\section*{Anderson condition and residual entropy: limits and scaling}

\subsection*{Model and dimensions}

Treat CuIr$_2$S$_4$ as a model spinel with fixed ions Cu$^+$ and S$^{2-}$, so that neutrality requires equal numbers of Ir$^{3+}$ and Ir$^{4+}$. The $N$ iridium (B) sites form a periodic pyrochlore lattice, with $N\to\infty$. Each site belongs to two tetrahedra and each nearest-neighbour bond to one. There are $M=N/2$ tetrahedra, one per formula unit.

Put $n_i=1$ for Ir$^{4+}$ and $n_i=0$ for Ir$^{3+}$, with mean $x=1/2+\delta$, where $\delta$ measures doping away from half filling. The charges are classical, without hopping, and spin and orbital entropies are not counted. Nearest neighbours at distance $d$ repel through a medium of relative permittivity $\varepsilon_r$. Up to terms fixed by the composition,
\begin{equation}
H=V\sum_{\langle ij\rangle}n_in_j,\qquad V=\frac{e^2}{4\pi\varepsilon_0\varepsilon_r d}.
\label{eq:H}
\end{equation}

\paragraph{Predict.} Can the ground-state entropy depend on the size of $V$?

The Boltzmann weights contain $V$ and $T$ in the single combination $b=V/k_BT$. The entropy per mole of formula units is therefore $S=R\,s(b,\delta)$, with $s$ dimensionless. As $T\to0$, $b\to\infty$ for any $V>0$, so the residual entropy is independent of $V$.

\subsection*{The two end points at half filling}

A tetrahedron with $m$ ions Ir$^{4+}$ has energy $Vm(m-1)/2$. In terms of its charge $Q=m-2$ this is $V(Q^2+3Q+2)/2$. Each site is counted twice in $\sum_tQ_t=2N\delta$, so
\begin{equation}
H=\frac V2\sum_tQ_t^2+NV\left(\frac12+3\delta\right).
\label{eq:squares}
\end{equation}
We measure energies from the last term. At $\delta=0$ the minimum is $Q_t=0$ on every tetrahedron: two Ir$^{3+}$ and two Ir$^{4+}$. This is the Anderson condition. It can be met, because each tetrahedron has one site from each of four sublattices, and we may put Ir$^{4+}$ on two of these.

\paragraph{Predict.} Of the sixteen patterns on a tetrahedron, six obey the condition. Does the entropy per site survive $N/2$ such constraints?

We adopt Pauling's premise for all the counting below: in an average over random charges, different tetrahedra are treated as independent. The number of ground states is then
\begin{equation}
W=2^N\left(\frac{6}{16}\right)^{N/2}=\left(\frac32\right)^{N/2}.
\end{equation}
A mole of a spinel AB$_2$O$_4$ or AB$_2$S$_4$ has $N=2N_A$. The residual entropy is thus $R\ln(3/2)$, or 3.37 J/(mol K), against $2R\ln2$, or 11.5 J/(mol K), for random charges. The condition leaves 29.2 per cent of the entropy.

\subsection*{Temperature}

There are six patterns with $Q=0$, eight with $|Q|=1$ and two with $|Q|=2$, and a pattern of charge $Q$ costs $VQ^2/2$. For $N\to\infty$ we may sum over all $2^N$ arrangements, whose mean filling is $1/2$ by symmetry. With $y=e^{-b/2}$, Pauling's premise gives the partition function $2^N[(6+8y+2y^4)/16]^M=z^M$, where
\begin{equation}
z=\frac{3+4y+y^4}{2},\qquad
s=\ln z-b\frac{d\ln z}{db}=\ln z+\frac{b\,(y+y^4)}{z}.
\label{eq:s}
\end{equation}
The molar heat capacity $C$ obeys $C/R=-b\,ds/db=b^2\,\mathrm{Var}(Q^2/2)>0$. Hence $s$ rises monotonically with temperature between the two end points.

\paragraph{Predict.} Exchanging neighbouring unlike ions in a ground state charges two tetrahedra and costs $V$. Is the leading correction at low temperature proportional to $e^{-b}$ or to $e^{-b/2}$?

For $b\gg1$, $\ln z=\ln(3/2)+4y/3+O(y^2)$, so
\begin{equation}
s=\ln\frac32+\frac43\left(1+\frac b2\right)e^{-b/2}+O(be^{-b}).
\label{eq:low}
\end{equation}
The two charged tetrahedra count as separate defects, each costing $V/2$.

For $b\ll1$, expand in the cumulants of $Q^2/2$ over the sixteen equally weighted patterns. The first three are $1/2$, $3/8$ and $3/8$, which gives
\begin{equation}
\ln z=2\ln2-\frac b2+\frac{3b^2}{16}-\frac{b^3}{16}+O(b^4),
\label{eq:lnz}
\end{equation}
\begin{equation}
s=2\ln2-\frac{3b^2}{16}+\frac{b^3}{8}+O(b^4).
\end{equation}
Thus $C/R$ vanishes as $3b^2/8$ at high temperature and as $(b^2/3)e^{-b/2}$ at low temperature. We define the crossover by its maximum. Numerically this lies at $b_*=$ 4.96, so $k_BT_*/V=$ 0.202.

The entropy stays on a plateau at $\ln(3/2)$ until charged tetrahedra appear, then climbs towards $2\ln2$, most steeply on the logarithmic axis at $T_*$, where $C/R$ peaks. The figure shows $s$ and $C/R$ at $\delta=0$ against $k_BT/V$, so the same curves hold for every $V$. The low-temperature form (\ref{eq:low}) follows $s$ closely almost up to $T_*$ and overshoots beyond it, where the defects are no longer dilute.

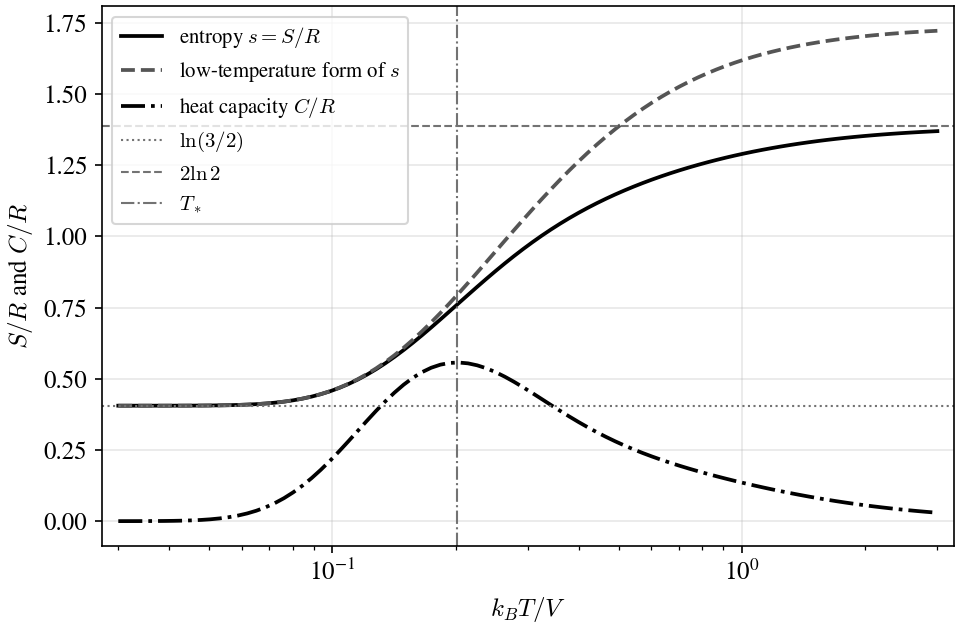

\subsection*{Doping}

The exchange $n_i\to1-n_i$ reverses $\delta$ and every $Q_t$, so $s$ is even in $\delta$. Take $0\le\delta\le1/4$ and $T=0$. Since $Q^2\ge Q$ for integers, the energy (\ref{eq:squares}) is lowest when a fraction $p=4\delta$ of the tetrahedra has $Q=1$ and the rest have $Q=0$.

\paragraph{Predict.} Does a little doping raise or lower the residual entropy, and is the change quadratic in $\delta$?

There are $e^{2Mh}$ arrangements at filling $x$, where $h=-x\ln x-(1-x)\ln(1-x)$. Independent tetrahedra have $e^{M\sigma}$ sequences of patterns with the required fractions, each of probability $e^{-4Mh}$. With 6 neutral patterns and 4 positive ones,
\begin{equation}
s=\sigma-2h,\qquad \sigma=-(1-p)\ln\frac{1-p}{6}-p\ln\frac p4 .
\end{equation}
For $p\ll1$, $h=\ln2-p^2/8+O(p^4)$, and
\begin{equation}
s=\ln\frac32+p\left(1+\ln\frac{2}{3p}\right)-\frac{p^2}{4}+O(p^3).
\label{eq:doped}
\end{equation}
The entropy rises with infinite initial slope. At the other end, with $r=1-p\ll1$, we have $h=\ln4-\frac34\ln3+\frac r4\ln3+O(r^2)$, so
\begin{equation}
s=\ln\frac{3\sqrt3}{4}+r\left(1+\ln\frac{\sqrt3}{2r}\right)+O(r^2).
\end{equation}

Now let $b\gg1$ and $\delta\ll1$. Dilute defects $Q=\pm1$, with fractions $p_\pm$, each add an entropy of the form of the second term in (\ref{eq:doped}) and an energy $Vp_\pm/2$. Minimising the free energy at fixed $p_+-p_-=4\delta$ gives $p_+p_-=(2y/3)^2$, hence
\begin{equation}
p_++p_-=4\sqrt{\delta^2+y^2/9}.
\end{equation}
Thermal defects dominate for $\delta\ll\delta_\times$ and doped ones for $\delta\gg\delta_\times$, with the crossover scale $\delta_\times=e^{-b/2}/3$.

\subsection*{The Verwey transition}

Return to $\delta=0$. The function $\ln z$ is analytic for $b>0$, so (\ref{eq:s}) describes no transition. To model charge order, add a phase consisting of one Anderson configuration whose energy is lowered by $\Delta>0$ per formula unit. Assume that this phase has no excitations and that the disordered phase is unchanged. Their free energies per formula unit, $-\Delta$ and $-k_BT\ln z$, cross at $T_V$, where
\begin{equation}
\lambda b_V=\ln z(b_V),\qquad \lambda=\frac{\Delta}{V},\qquad b_V=\frac{V}{k_BT_V}.
\label{eq:TV}
\end{equation}
The left side rises from zero without bound and the right side is positive and falls, so there is one root. The transition is of first order, with a molar entropy jump $S_V=R\,s(b_V)$ lying between $R\ln(3/2)$ and $2R\ln2$.

\paragraph{Predict.} Does $T_V$ grow without bound as $V\to\infty$ at fixed $\Delta$?

For $\lambda\ll1$ the root is close to $b_0=\ln(3/2)/\lambda$. One iteration with $\ln z\simeq\ln(3/2)+4y/3$ gives
\begin{equation}
k_BT_V\simeq\frac{\Delta}{\ln(3/2)}\left[1-\frac{4e^{-b_0/2}}{3\ln(3/2)}\right].
\label{eq:small}
\end{equation}
The repulsion drops out of the leading term, because both phases then obey the Anderson condition. For $\lambda\gg1$, inserting (\ref{eq:lnz}) into (\ref{eq:TV}) gives
\begin{equation}
k_BT_V\simeq\frac{\Delta+V/2}{2\ln2}\left[1-\frac{3\ln2}{8(\lambda+1/2)^2}\right],
\end{equation}
and the jump approaches $2R\ln2$. The regimes meet where $T_V=T_*$, that is, at $\lambda_\times=\ln z(b_*)/b_*=$ 0.103.

\subsection*{Numbers for the CuIr$_2$S$_4$ model}

Assume $d=$ 0.35 nm, $\Delta=$ 10 meV and the three permittivities below. The results, from (\ref{eq:H}), (\ref{eq:s}) and (\ref{eq:TV}), belong to this model and are not properties of the real compound.

\begin{center}
\begin{tabular}{cccccc}
$\varepsilon_r$ & $V$ (meV) & $\lambda$ & $T_*$ (K) & $T_V$ (K) & $S_V$ (J/(mol K))\\
\hline
10 & 411 & 0.0243 & 963 & 286 & 3.40\\
20 & 206 & 0.0486 & 481 & 275 & 4.13\\
80 & 51.4 & 0.194 & 120 & 182 & 8.12
\end{tabular}
\end{center}

The first two rows have $\lambda<\lambda_\times$, and the third has $\lambda>\lambda_\times$.

\paragraph{Predict.} In the middle row, which is relatively closer to its $V\to\infty$ limit, $T_V$ or $S_V$?

The limiting temperature is 286 K, and the correction in (\ref{eq:small}) brings it to 272 K. The full root lies 4.1 per cent below the limit, whereas $S_V$ lies 22 per cent above $R\ln(3/2)$. The temperature is closer, because the entropy correction (\ref{eq:low}) carries the extra factor $1+b/2$. In the disordered phase at this $T_V$, the crossover scale $\delta_\times$ for doping is 0.43 per cent of the iridium sites.